# How deep a passivating radical protects the wall of a narrow hole

## Premises and conventions

I consider a straight cylindrical hole of diameter $d$, with depth $z$ measured downwards from its mouth at $z=0$. The hole is first taken as infinitely deep; a bottom is added later. My premises are:

1. The flow is free-molecular: radicals fly from wall to wall without colliding in the gas.
2. At each wall hit a radical is lost with probability $s$, the same everywhere on the wall. Otherwise it leaves again with a cosine distribution about the wall normal.
3. The plasma delivers radicals isotropically to the mouth, with flux $\Gamma_0$ per unit area of opening.
4. The state is steady, and the wall is no source of radicals.
5. The loss probability is small. I keep the leading order as $s\to0$ with $z\sqrt{s}/d$ fixed.

$\Gamma(z)$ is the flux of radicals *arriving* at the wall, per unit wall area; the flux lost there is $s\Gamma(z)$. The wall counts as protected where $\Gamma(z)\ge\Gamma_c$, so $\Gamma_c$ is also an arriving flux. I take $\Gamma_c<\Gamma_0$.

## Step 1: one flight between wall hits

I describe a flight by the angle $\alpha$ between its direction and the hole axis, and by the angle $\varphi$ between its projection on the cross-section and the inward normal. Then $0<\alpha<\pi$ and $-\pi/2<\varphi<\pi/2$.

In the cross-section the flight is a chord of a circle of diameter $d$, starting at angle $\varphi$ to the diameter. Its length is $d\cos\varphi$. For each unit of path the radical moves $\sin\alpha$ across the hole and $\cos\alpha$ along it, so its axial displacement is

$$u=d\cos\varphi\,\cot\alpha .$$

The cosine of the angle to the normal is $\sin\alpha\cos\varphi$, and the solid angle element is $\sin\alpha\,d\alpha\,d\varphi$. The probability of a direction is therefore

$$dP=\frac1\pi\,\sin^2\!\alpha\,\cos\varphi\;d\alpha\,d\varphi ,$$

which is normalised, since $\frac1\pi\cdot\frac\pi2\cdot2=1$.

Replacing $\alpha$ by $\pi-\alpha$ reverses $u$ and leaves $dP$ unchanged. The probability density $p(u)$ is thus even. Its second moment is

$$\langle u^2\rangle=\frac{d^2}{\pi}\int_{-\pi/2}^{\pi/2}\cos^3\!\varphi\,d\varphi\int_0^\pi\cos^2\!\alpha\,d\alpha
=\frac{d^2}{\pi}\cdot\frac43\cdot\frac\pi2=\frac{2d^2}{3}.$$

## Step 2: balance of arriving radicals

A radical that arrives at $z$ comes either from another part of the wall or directly from the mouth. Rings of equal height have equal area, so $p$ carries fluxes per unit area from ring to ring:

$$\Gamma(z)=(1-s)\int_0^\infty p(z-z')\,\Gamma(z')\,dz'+\Gamma_0\int_z^\infty p(u)\,du .$$

To justify the last term, I imagine the tube continued above the mouth, with a wall that emits the flux $\Gamma_0$ with a cosine distribution. Its flux per unit projected area and solid angle is $\Gamma_0/\pi$, and this quantity is conserved along a free flight. The imagined wall therefore sends through the mouth the same isotropic flux as the plasma does. Its radicals reach $z$ directly by displacements larger than $z$, which gives the term.

## Step 3: the differential equation

I set $\ell=d/\sqrt s$, $\zeta=z/\ell$, and seek a bounded smooth profile $\Gamma=\Gamma_0\,g(\zeta)$ at leading order. I fix $\zeta>0$ and let $s\to0$.

**Long flights.** For any length $X$,

$$X^2P(|u|>X)\le\int_{|u|>X}u^2p(u)\,du .$$

The right side tends to zero as $X\to\infty$, because $\langle u^2\rangle$ is finite. With $X=\zeta\ell/2$, flights longer than $X$ have a probability $o(\ell^{-2})=o(s)$. This covers the direct term from the mouth.

**Other flights.** I expand $g(\zeta+u/\ell)$ to second order in $u/\ell$. The linear term cancels because $p$ is even. The quadratic term has the coefficient

$$\frac{\langle u^2\rangle}{2\ell^2}=\frac{2d^2/3}{2d^2/s}=\frac s3 .$$

The balance becomes

$$g=(1-s)\left(g+\frac s3\,g''\right)+o(s).$$

I subtract $g$, divide by $s$ and let $s\to0$. This leaves $g''=3g$, or in the original variables

$$\frac{d^2\Gamma}{dz^2}=\frac{3s}{d^2}\,\Gamma=\frac{\Gamma}{\lambda^2},\qquad \boxed{\lambda=\frac{d}{\sqrt{3s}}}.$$

The speed of the radicals has not entered: the balance is between fluxes.

## Step 4: the value at the mouth

I still have to connect the profile to the plasma flux. Repeated insertion of the balance into itself gives

$$\frac{\Gamma(z)}{\Gamma_0}=\big\langle(1-s)^N\big\rangle ,$$

where $N$ counts the wall hits inside the hole after the start, on a random walk that starts at $z$, takes steps distributed as $p(u)$ and ends when it leaves through the mouth.

A symmetric random walk in one dimension with finite, nonzero step variance leaves a half-line with probability one. Hence $N$ is finite with probability one. At a fixed $z$ near the mouth the average tends to 1 as $s\to0$. The smooth profile joins this value continuously, so $g(0)=1$.

## Step 5: protected depth

The bounded solution in the infinitely deep hole is

$$\Gamma(z)=\Gamma_0\,e^{-z/\lambda}.$$

It decreases with depth, so the wall is protected from the mouth down to the point where $\Gamma=\Gamma_c$:

$$\boxed{z_c=\frac{d}{\sqrt{3s}}\,\ln\frac{\Gamma_0}{\Gamma_c}} .$$

At fixed $s$ and fixed flux ratio, $z_c$ is proportional to $d$: the protected aspect ratio $z_c/d$ does not depend on the diameter. A fourfold $s$ halves the depth.

The loss over the whole wall, divided by the supply through the mouth, is

$$\frac{\pi d\,s\int_0^\infty\Gamma\,dz}{\Gamma_0\,\pi d^2/4}=\frac{4s\lambda}{d}=4\sqrt{\frac s3}.$$

This fraction vanishes as $s\to0$, in agreement with a mouth value equal to the plasma flux.

## Step 6: a bottom at depth $H$

I keep $H/\lambda$ fixed as $s\to0$ and take two kinds of bottom.

**Absorbing bottom.** A walk that reaches the bottom contributes nothing to $\Gamma$. From a start at a fixed distance above it, the probability of reaching the mouth first tends to zero as $H/d\to\infty$. Hence $\Gamma(H)=0$ at leading order, and

$$\frac{\Gamma}{\Gamma_0}=\frac{\sinh[(H-z)/\lambda]}{\sinh(H/\lambda)},\qquad
z_c^{\rm abs}=H-\lambda\,\operatorname{arsinh}\!\left[\frac{\Gamma_c}{\Gamma_0}\sinh\frac H\lambda\right].$$

**Lossless, mirror-like bottom.** Reflection turns the hole into a tube of length $2H$ fed equally from both ends. The profile is even about $z=H$, and

$$\frac{\Gamma}{\Gamma_0}=\frac{\cosh[(H-z)/\lambda]}{\cosh(H/\lambda)},\qquad
z_c^{\rm ref}=H-\lambda\,\operatorname{arcosh}\!\left[\frac{\Gamma_c}{\Gamma_0}\cosh\frac H\lambda\right].$$

The last formula requires $\cosh(H/\lambda)\ge\Gamma_0/\Gamma_c$. Otherwise the whole wall is protected.

## Illustration: oxygen atoms in a polysilicon contact hole

I apply the model to oxygen atoms as the passivant in a hole etched in polysilicon with an HBr-O$_2$ plasma. The diameter is $d=100$ nm and the depth $H=2$ µm. I assume a wall loss probability $s=0.01$ and a flux ratio $\Gamma_0/\Gamma_c=10$. The results below are therefore those of the model.

The decay length is

$$\lambda=\frac{100\ \text{nm}}{\sqrt{3\times 0.01}}=577\ \text{nm}.$$

The formula for the infinitely deep hole then gives

$$z_c=577\ \text{nm}\times\ln 10=1330\ \text{nm},$$

an aspect ratio of 13.3. In that hole a fraction 0.231 of the atoms entering the mouth is lost on the wall.

With the bottom at $H$ included:

| Bottom | Protected depth (nm) |
|---|---|
| absorbing | 1280 |
| infinitely deep hole | 1330 |
| lossless, mirror-like | 1400 |

The absorbing bottom shortens the protected depth and the mirror-like one lengthens it. In all three cases the protected depth is smaller than $H$, so the lowest part of the sidewall receives less oxygen than the assumed minimum.

The three flux profiles almost coincide near the mouth and spread apart towards the bottom. They are plotted on a logarithmic flux scale down to just above the bottom, for $d=100$ nm, $H=2$ µm and $s=0.01$. Each protected depth in the table is the point where a profile crosses the horizontal line $\Gamma_c/\Gamma_0=0.1$.

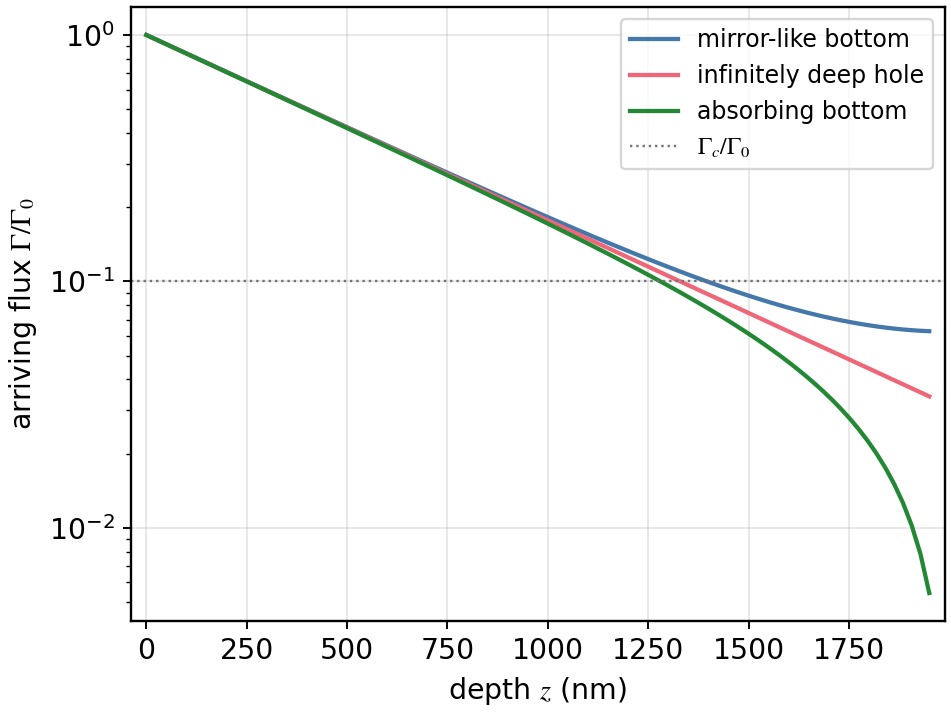

